Question

Where does the exponential stripe width of an ultrathin perpendicular film come from?

Take a film of thickness t and magnetization Ms, magnetized along its normal in alternating up and down stripes of width w, with walls of energy σ per unit area. For t ≪ w the equilibrium width is supposed to be

w = (π/2) e^(−1/2) t exp[πσ/(μ₀Ms²t)].

How do I derive this, including the odd prefactor, and can it be confirmed by a second, independent method? What does each method assume? I would like to apply it to a memory free layer a few atoms thick near its spin reorientation, and to know in what sense such a film is single-domain.

Answer

The formula holds for walls that are narrow compared with t. It can be derived from the magnetic charges on the film faces, by a Fourier series, or from the magnetization currents in the walls, by a sum in real space. The second route also covers walls wider than t, for which the exponential keeps its form and the wall width replaces t in the prefactor.

Setup and conventions

Units are SI, with B = μ₀(H + M). The film fills |z| < t/2 and is infinite in x and y. Its surroundings are nonmagnetic and there is no applied field. The magnetization is Mz = Ms m(x), where m alternates between +1 and −1 at walls placed at x = nw. Thus w is the width of one stripe and the period is 2w. Define

Kd = μ₀Ms²/2,  ε = μ₀Ms²t²/π,  λ = σt/ε = πσ/(μ₀Ms²t),  a = πt/w.

Kd is an energy density, ε is an energy per length, and λ and a are pure numbers. There is one wall per width w, so the energy per unit film area is

E(w) = σt/w + Ed(w),  (1)

where Ed is the magnetostatic energy (μ₀/2)∫H² dV per unit film area. A uniformly magnetized film has H = −M inside and H = 0 outside, so its energy is Kd t. The task is to find Ed(w) and minimize (1) at fixed t and σ.

Route 1: surface charges and a Fourier series

With no free currents, H = −∇ψ. The magnetization has no divergence inside the film, so the sources of ψ are the surface charge densities +Mz on the top face and −Mz on the bottom face. Expand the square wave:

Mz(x) = Σ Mₙ sin(kₙx),  Mₙ = 4Ms/(nπ),  kₙ = nπ/w,  n = 1, 3, 5, …

A sheet of charge Mₙ sin(kx) at height z₀ has the potential (Mₙ/2k) sin(kx) exp(−k|z − z₀|). This solves Laplace's equation off the sheet, decays away from it, and makes Hz jump by the charge density. The two faces together give

ψₙ = (Mₙ/2kₙ) sin(kₙx) [exp(−kₙ|z − t/2|) − exp(−kₙ|z + t/2|)].

On the top face this equals (Mₙ/2kₙ)(1 − exp(−kₙt)) sin(kₙx), and on the bottom face it has the opposite sign.

Integration by parts turns (μ₀/2)∫H² dV into μ₀/2 times the integral of charge times potential. Different harmonics are orthogonal, sin² averages to 1/2, and the two faces contribute equally. Harmonic n therefore contributes μ₀Mₙ²(1 − exp(−kₙt))/(4kₙ) per unit area, and

Ed = (4μ₀Ms²w/π³) S(a),  S(a) = Σ (1 − e^(−na))/n³,  (2)

with the sum over odd n.

We need S at small a. Expanding each exponential fails at second order, where the divergent sum Σ 1/n appears. Instead, differentiate twice at a > 0 and sum the resulting series:

S″(a) = −Σ e^(−na)/n = −artanh(e^(−a)) = (1/2) ln tanh(a/2).  (3)

The starting values are S(0) = 0 and S′(0) = Σ 1/n² = π²/8. For small a, equation (3) reads S″ = (1/2) ln(a/2) − a²/24 + O(a⁴). Two integrations give

S(a) = π²a/8 + (a²/4)[ln(a/2) − 3/2] − a⁴/288 + O(a⁶).

In (2) the first term reproduces the uniform-film energy Kd t. Adding the walls,

E = Kd t + (ε/w)[λ − ln(2w/πt) − 3/2 − a²/72 + O(a⁴)].  (4)

For t ≪ w, drop the terms of order a² and higher in the bracket. Then

dE/dw = (ε/w²)[ln(2w/πt) + 1/2 − λ],

which vanishes at

w₀ = (π/2) e^(−1/2) t e^λ = (π/2) e^(−1/2) t exp[πσ/(μ₀Ms²t)].  (5)

The numerical prefactor is 0.953. Equation (4) shows the origin of the exponential. Each wall costs a fixed energy σt per length, while the magnetostatic energy that it saves grows as the logarithm of the wall spacing. Balancing a constant against a logarithm makes the spacing exponential in that constant.

This route also gives the error of (5). Differentiating (1) with the full expression (2) gives a term proportional to S − aS′, which equals −∫ s S″(s) ds taken from 0 to a. With (3) and s = au,

dE/dw = (ε/w²)[Λ(a) − λ],  Λ(a) = 2∫₀¹ u ln coth(au/2) du.  (6)

The function Λ falls monotonically from infinity to zero as a increases. Hence E(w) has a single minimum for every λ > 0, located at Λ(a) = λ. For small a,

Λ = ln(2/a) + 1/2 + a²/24 + O(a⁴).

Inserting a ≈ 2e^(1/2 − λ) from (5) into the a² term shows that the minimum lies below w₀ by the fraction e^(1 − 2λ)/6, to leading order. At λ = 2, where w₀/t = 7.04, this estimate is 0.830 percent, and solving Λ(a) = λ numerically gives 0.834 percent.

Route 2: wall currents and a sum in real space

Now describe the magnet by its magnetization current J = ∇×M, which is the source of B through ∇×B = μ₀J. The nonzero component is Jy = −∂Mz/∂x. The domains and the film faces carry no current. Each wall is a ribbon of height t carrying along y a current of magnitude

I = 2Ms t,

with a sign that alternates from wall to wall.

First we need the relation between the energy of these currents and Ed. Write B = ∇×A. Integration by parts over one period gives ∫B·H dV = ∫A·(∇×H) dV = 0, because ∇×H = 0 and the fields are periodic in x and decay at large |z|. Squaring μ₀M = B − μ₀H and integrating then gives

(μ₀/2)∫H² dV = (μ₀/2)∫M² dV − ∫B²/(2μ₀) dV.  (7)

The last integral equals (1/2)∫J·A dV. Call its value U per wall and per unit length. For sharp walls M² = Ms² throughout the film, so

Ed = Kd t − U/w.

The field energy of the currents enters with a minus sign.

A line current I has the vector potential Ay = −(μ₀I/2π) ln r, up to a constant. Averaging the potential of all the walls over wall 0 gives

U = −(μ₀I²/4π) G = −εG,  G = Σ (−1)ⁿ ⟨ln r⟩ₙ.  (8)

Here n runs over all integers, and ⟨ln r⟩ₙ is the mean logarithm of the distance in the xz plane between a point of wall 0 and a point of wall n, both weighted by the current.

To define the sum, keep the walls with |n| ≤ N, with N even, and give the two end walls half weight. This builds the array from groups of three currents in the ratio 1/2, −1, 1/2. Each group has zero net current, so the length unit inside the logarithm cancels. The potential of a group falls as the inverse square of the distance, so the sum converges as N → ∞.

The term n = 0 defines a length g, the geometric mean distance of the wall from itself. Two points spread uniformly over a height t have a separation s with probability density 2(t − s)/t². Therefore

ln g = (2/t²)∫₀ᵗ (t − s) ln s ds = ln t − 3/2,  so g = t e^(−3/2).  (9)

For the other walls, t ≪ w allows ⟨ln r⟩ₙ = ln(|n|w). Then

G = ln g + 2[−ln w + ln 2w − … − ln((N − 1)w)] + ln(Nw).

The coefficients of ln w add up to −1, and the remaining numbers combine into one product:

G = ln(g/w) + ln[(2/1)(2/3)(4/3)(4/5) … (N/(N − 1))].

This is Wallis's product, whose limit is π/2. So U = ε ln(2w/πg), and

E = Kd t + (ε/w)[λ − ln(2w/πg)].  (10)

The derivative is (ε/w²)[ln(2w/πg) − 1 − λ]. It changes from negative to positive at

w₀ = (π/2) g e^(1 + λ).  (11)

With g from (9), this is the result (5). Each factor now has a source: π/2 comes from the alternating array of walls, e^(−3/2) from the self-energy of one ribbon, and a factor e from the minimization.

The routes also agree at the next order. For two ribbons a distance d apart, r² = d² + (z − z′)², and the mean of (z − z′)² is t²/6. Hence ⟨ln r⟩ = ln d + t²/(12d²) + O(t⁴/d⁴). The sum of (−1)ⁿ/n² over n ≥ 1 is −π²/12, so G gains the term −π²t²/(72w²) = −a²/72. This is the correction found in (4).

What each route assumes

Both routes share these premises:

• The film is a continuum with fixed Ms, and its magnetization does not vary through the thickness.

• The pattern consists of straight parallel stripes of equal width in an infinite film at zero field. The minimum is taken within this family of patterns.

• The wall energy σ is a constant independent of w, and walls interact through the magnetostatic field alone.

• The number of walls can adjust freely to minimize the energy. Pinning, nucleation barriers and thermal meandering of the walls are absent from the model.

Route 1 uses periodicity from its first step. It takes the walls to be sharp when it uses the Fourier coefficients of a square wave. It needs no condition on t/w up to and including (2) and (3), nor for the integral form (6). The condition t ≪ w enters with the expansion in a, and by (5) it is equivalent to e^λ ≫ 1.

Route 2 uses the identity (7) and the grouping of the currents into neutral sets. It needs t ≪ w earlier, when it treats the other walls as line currents. The shape of the wall enters the current energy through the single length g, because the total current 2Ms t is the same for any profile that takes m from −1 to +1. Its method of pairwise energies also applies to currents that are not periodic. These two properties let us replace the premises of sharp walls and of an infinite film.

Walls wider than the film is thick

Take Bloch walls with Mz = Ms tanh(x/Δ) and My = Ms sech(x/Δ), and suppose t ≪ Δ ≪ w. The component My has no divergence and is parallel to the faces, so it produces no H, and (7) can be applied to Mz alone.

The first term on the right of (7) is now a local energy density Kd m² = Kd − Kd(1 − m²), with m = Mz/Ms. Its second part combines with a perpendicular anisotropy energy K(1 − m²) into Keff(1 − m²), where Keff = K − Kd is taken to be positive. With exchange stiffness Aex, the local energy of the wall per unit area is 2Aex/Δ + 2KeffΔ. We fix the profile by minimizing this local energy, and hold it fixed when w varies:

Δ = √(Aex/Keff),  σ = 4√(Aex Keff).  (12)

With this σ, equations (10) and (11) stand, and it remains to find g. For t ≪ Δ the distance between two current elements reduces to |x − x′|. The normalized current distribution is sech²(x/Δ)/(2Δ), whose Fourier transform is q/sinh q with q = πkΔ/2. Use the identity

ln(|x − x′|/b) = ∫₀^∞ [e^(−kb) − cos k(x − x′)] dk/k

with b = πΔ/2. Averaging over x and x′ replaces the cosine by the square of the transform:

ln(g/b) = ∫₀^∞ [e^(−q) − q²/sinh²q] dq/q.

Start both parts of the integral at a small q₀. The first tends to −γ − ln q₀, where γ is Euler's constant. The integrand q/sinh²q of the second has the antiderivative ln sinh q − q coth q, so that part tends to 1 − ln 2 − ln q₀. The difference is ln 2 − 1 − γ, and

g = π e^(−1 − γ) Δ,  w₀ = (π²/2) e^(−γ) Δ e^λ.  (13)

The prefactor is now 2.77 Δ in place of 0.953 t.

In what sense the film is single-domain

Inserting (11) into (10) gives

E(w₀) = Kd t − ε/w₀.

In an infinite film the stripes therefore have a lower energy than the uniform state, by an amount that shrinks as e^(−λ). To obtain a single domain, take a finite width.

Consider a long strip 0 < x < L, magnetized perpendicularly up to its edges. In the uniform state the edges carry the currents −I/2 and +I/2. With one lengthwise wall at x₀, the currents are −I/2, +I and −I/2. Let x₀ and L − x₀ be large compared with t and the wall width.

As in (8), the current energy per length is −(μ₀/4π) times the sum of IᵢIⱼ⟨ln r⟩ over all ordered pairs, self terms included. The self terms of the edges are the same in both states. Introducing the wall therefore raises the current energy by

ε ln[x₀(L − x₀)/(gL)].

This is largest for x₀ = L/2. By (7) it is subtracted from the wall energy σt = ελ, so a central wall costs

ε[λ − ln(L/4g)] = ε ln(Lc/L),  Lc = 4g e^λ = 8w₀/(πe) = 0.937 w₀  (14)

per unit length. A strip narrower than Lc has a lower energy as a single domain than with a lengthwise wall.

A model free layer near reorientation

Take a model film with assumed parameters Ms = 1.4 × 10⁶ A/m, Aex = 10⁻¹¹ J/m and a total interface anisotropy Ks = 1.2 × 10⁻³ J/m², so that K = Ks/t. Then

Keff = Kd(tR/t − 1),  tR = Ks/Kd = 0.974 nm,

where tR is the reorientation thickness, at which Keff changes sign. Equations (12) and (13) give for this model:

t = 0.7 nm:  Δ = 4.55 nm,  λ = 16.0,  w₀ = 0.11 m

t = 0.8 nm:  Δ = 6.10 nm,  λ = 10.5,  w₀ = 5.8 × 10⁻⁴ m

t = 0.9 nm:  Δ = 9.91 nm,  λ = 5.72,  w₀ = 8.4 × 10⁻⁶ m

t = 0.95 nm:  Δ = 17.8 nm,  λ = 3.02,  w₀ = 1.0 × 10⁻⁶ m

Among these cases t/Δ is at most 0.15 and Δ/w₀ is at most 0.018, so the ordering is t < Δ < w₀ and (13) is the form to use. At t = 0.9 nm, the sharp-wall formula (5) with the same σ would give a width smaller by a factor of 32.

The stripe width falls by more than five orders of magnitude as the film thickens toward tR = 0.974 nm, while the walls widen, so the gap between w₀ and Δ narrows. The plot shows w₀ from (13) and from (5), together with Δ and t, against thickness at the fixed Ms, Aex and Ks of the model. The sharp-wall formula lies too low throughout, by a factor proportional to Δ/t.

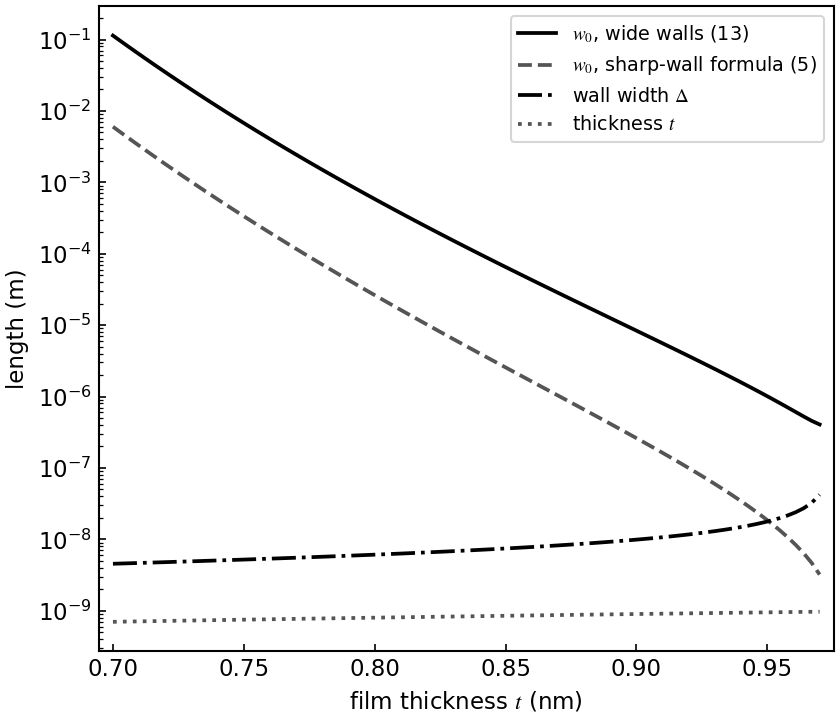

As t approaches tR from below, σ and λ tend to zero, so the premise Δ ≪ w₀ restricts (13) to thicknesses far enough below tR that e^λ ≫ 1. Thinning the film raises λ both through the factor 1/t and through the growth of σ. In the model, the strip width (14) below which a central lengthwise wall costs energy grows from Lc = 9.5 × 10⁻⁷ m at t = 0.95 nm to Lc = 0.11 m at t = 0.7 nm.